Dear colleague,

Whether a donor electron in CdF$_2$ stays in a wide orbit or collapses onto the In or Ga site depends on two ratios of three energies. Below I derive those energies, the limits of each ratio and the lines where the behaviour changes.

\section*{The energy and its scales}

Take one electron of effective mass $m$ in the orbital $\psi\propto e^{-r/\rho}$ around a singly charged donor ion. The lattice is classical and fully relaxed for each $\rho$. Energies are counted from the delocalised electron at the band edge, with the lattice relaxed around the bare ion. Let $d$ be a lattice length below which $\rho$ may not shrink, and let $a=d/\rho$, so that $0<a\le 1$.

The kinetic energy is $\hbar^2/(2m\rho^2)$. The ion, screened by the static dielectric constant $\varepsilon_s$, contributes $-e^2/(4\pi\varepsilon_0\varepsilon_s\rho)$. The ionic polarisation that the electron itself induces contributes
$-\tfrac12(\varepsilon_\infty^{-1}-\varepsilon_s^{-1})$ times the Coulomb self-repulsion of its density, which is $\tfrac58 e^2/(4\pi\varepsilon_0\rho)$; here $\varepsilon_\infty$ is the high-frequency constant.

Finally, let a local strain $\Delta$, independent of the polarisation, cost $\tfrac12K\Delta^2$ per volume and couple to the electron density as $\Xi\Delta|\psi|^2$. Minimising over $\Delta$ leaves $-(\Xi^2/2K)\int|\psi|^4\,dV$, and the integral is $1/(8\pi\rho^3)$. Hence
\begin{equation}
E(a)=Ba^2-Ca-E_{LR}a^3,
\end{equation}
\begin{equation}
B=\frac{\hbar^2}{2md^2},\qquad
C=\frac{e^2}{4\pi\varepsilon_0 d}\left[\frac1{\varepsilon_s}+\frac5{16}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\right],\qquad
E_{LR}=\frac{\Xi^2}{16\pi Kd^3}.
\end{equation}
Dividing by $B$ leaves two dimensionless numbers, $c=C/B$ and $g=E_{LR}/B$:
\begin{equation}
E/B=a^2-ca-ga^3 .
\end{equation}
At fixed $\Xi^2/K$ and dielectric constants, $c\propto md$ and $g\propto m/d$. Their product scales as $m^2$ and does not contain $d$.

\section*{No linear term: the Toyozawa criterion}

For $c=0$ the energy rises from zero, has a stationary point at $a=2/(3g)$ and then falls. If $g>2/3$, this maximum lies inside the allowed range and the compact state $a=1$ is a local minimum with energy $B(1-g)$. It is therefore metastable for $2/3<g<1$ and stable for $g>1$. The barrier seen by the delocalised electron is
\begin{equation}
W_0=\frac{4B}{27g^2}.
\end{equation}
As $g$ grows, the barrier falls as $g^{-2}$ and the orbital radius at its top, $3gd/2$, grows.

\section*{With the linear term: two minima}

For $c>0$ the slope vanishes at
\begin{equation}
a_\pm=\frac{B\pm\sqrt{B^2-3CE_{LR}}}{3E_{LR}}
=\frac{1\pm\sqrt{1-3gc}}{3g}.
\end{equation}
The curvature is positive at $a_-$, the shallow state, and negative at $a_+$, the barrier top. A shallow minimum separate from the deep one at $a=1$ requires both roots to lie below 1. The slope is a downward parabola in $a$ with its vertex at $1/(3g)$, so the conditions are $3gc<1$, $3g>1$ and $c+3g>2$. The first, $B^2>3CE_{LR}$, is necessary but not sufficient. Together they give
\begin{equation}
\frac{2-c}{3}<g<\frac1{3c},\qquad 0<c<1,
\end{equation}
a window of width $(1-c)^2/(3c)$. It closes quadratically as $c\to1$. For $c\ge1$ there is one minimum at every $g$.

Inside the window, subtracting the energies at $a_-$ and $a_+$ gives the barrier from shallow to deep:
\begin{equation}
W=\frac{4B}{27g^2}\,(1-3gc)^{3/2}.
\end{equation}
It reduces to $W_0$ at $c=0$.

The two minima have equal energy when $E(a)-E(1)$ has a double root at $a_-$. Comparing coefficients gives $a_-=(1-g)/(2g)$ and $4gc=(1-g)(1+3g)$, or
\begin{equation}
g_\times=\frac{1-2c+\sqrt{(1-2c)^2+3}}{3}.
\end{equation}
Within the window, the shallow state is lower for $g<g_\times$ and the deep state for $g>g_\times$.

\section*{Small and large parameters}

\textbf{Small $c$, fixed $g$.} Expanding the root gives
\begin{equation}
a_-=\frac c2+\frac{3gc^2}{8}+\dots,\qquad
\frac{E(a_-)}{B}=-\frac{c^2}{4}-\frac{gc^3}{8}+\dots
\end{equation}
The first terms are hydrogenic; the strain contracts the orbit and deepens the level. The crossing moves down from the Toyozawa value as $g_\times=1-c+c^2/4+\dots$

\textbf{Large $c$.} For $c\ge2$ the slope is negative throughout $0<a<1$, and only the compact state remains. Its energy is $-C[1-(1-g)/c]$, so the Coulomb term leads as $c\to\infty$ at fixed $g$.

\textbf{Small $g$.} For $g\to0$ and $c<2$ the single minimum is the hydrogenic one at $a=c/2$. For $c<1$ the deep minimum appears at $g=(2-c)/3$. Just above this onset, with $\delta=c+3g-2$, the barrier from deep to shallow opens as
\begin{equation}
U\simeq\frac{B\,\delta^2}{4(3g-1)} .
\end{equation}

\textbf{Large $g$.} The shallow minimum disappears at $g=1/(3c)$, where $W$ vanishes with the power $3/2$ of $1-3gc$. Beyond that the deep energy is $-E_{LR}[1-(1-c)/g]$, led by the strain term as $g\to\infty$ at fixed $c$.

\section*{Numbers for CdF$_2$}

The compiled dielectric constants at 300 K, listed by Rakita (2019), are $\varepsilon_s=$ 8.1 and $\varepsilon_\infty=$ 2.4. I assume $d=$ 3~\AA\ and $m=$ 0.2 electron masses. Then $B=$ 2.12~eV, $C=$ 1.03~eV and $c=$ 0.488. In this model the deep minimum appears at $g=$ 0.504, the energies cross at $g=$ 0.586, and the shallow minimum is lost at $g=$ 0.683. The corresponding values of $E_{LR}$ are 1.07, 1.24 and 1.45~eV.

I represent In and Ga by two model donors with the same $B$ and $C$ but different assumed $E_{LR}$, and leave open which is which.

\begin{center}
\begin{tabular}{lcc}
 & donor 1 & donor 2\\ \hline
$E_{LR}$ (eV), assumed & 1.15 & 1.30\\
$g$ & 0.543 & 0.614\\
shallow radius $d/a_-$ (\AA) & 8.94 & 8.11\\
shallow energy (eV) & −0.152 & −0.158\\
deep energy (eV) & −0.0657 & −0.216\\
barrier $W$, shallow to deep (eV) & 0.0986 & 0.0268\\
barrier $U$, deep to shallow (eV) & 0.0128 & 0.0845
\end{tabular}
\end{center}

Both donors are bistable, but their ground states differ: shallow for donor 1, deep for donor 2. For donor 1 the two-term expansion gives a shallow energy of −0.143~eV, against the tabulated value from the full formula.

The conditions for two minima and for their equal energy, derived above, give three lines in the plane of $c$ and $g$, plotted here with the two model donors at $c=$ 0.488. Two minima exist only between the outer lines, and this window narrows until all three lines meet at $c=1$, $g=1/3$. Both donors lie inside it, donor 1 below the line of equal energies and donor 2 above.

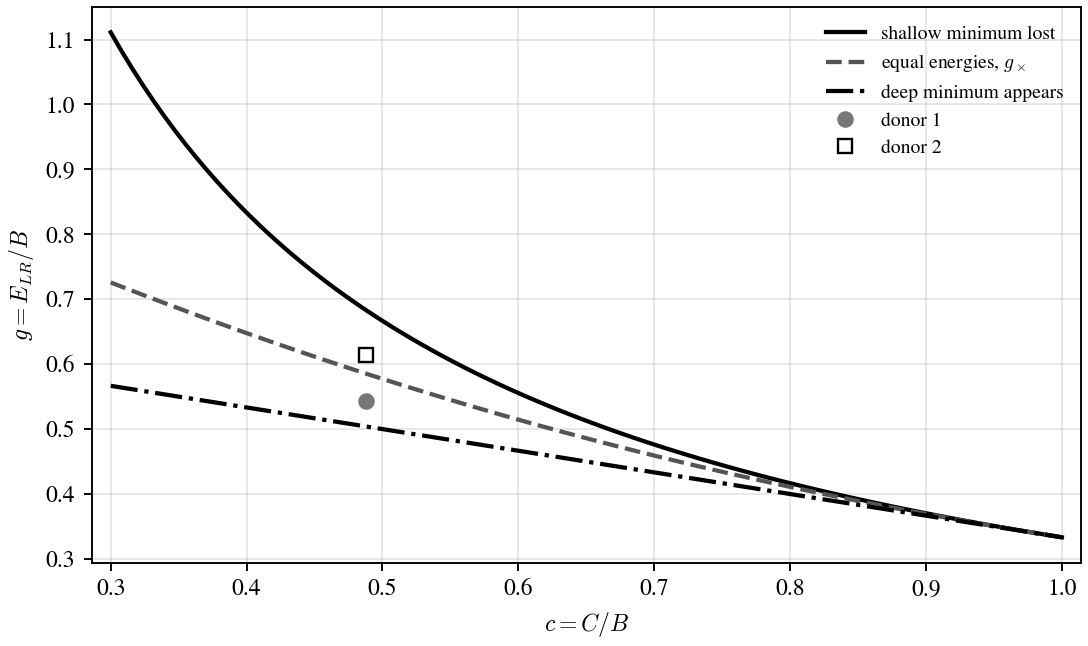

The mass matters as well. At fixed $d$, $C$ and $E_{LR}$, both $c$ and $g$ are proportional to $m$. Donor 1 then keeps two minima for masses between 0.189 and 0.224 electron masses.

If you remove the donor ion, the polar self-term survives and $c$ falls to 0.208. The threshold for stable self-trapping relative to the wide polaron orbit is then $g=$ 0.804, below the value 1 of the case without a linear term. The donor charge lowers the threshold further, to the crossing quoted above. To place a particular donor on this map, you need its $E_{LR}$ together with $m$ and $d$.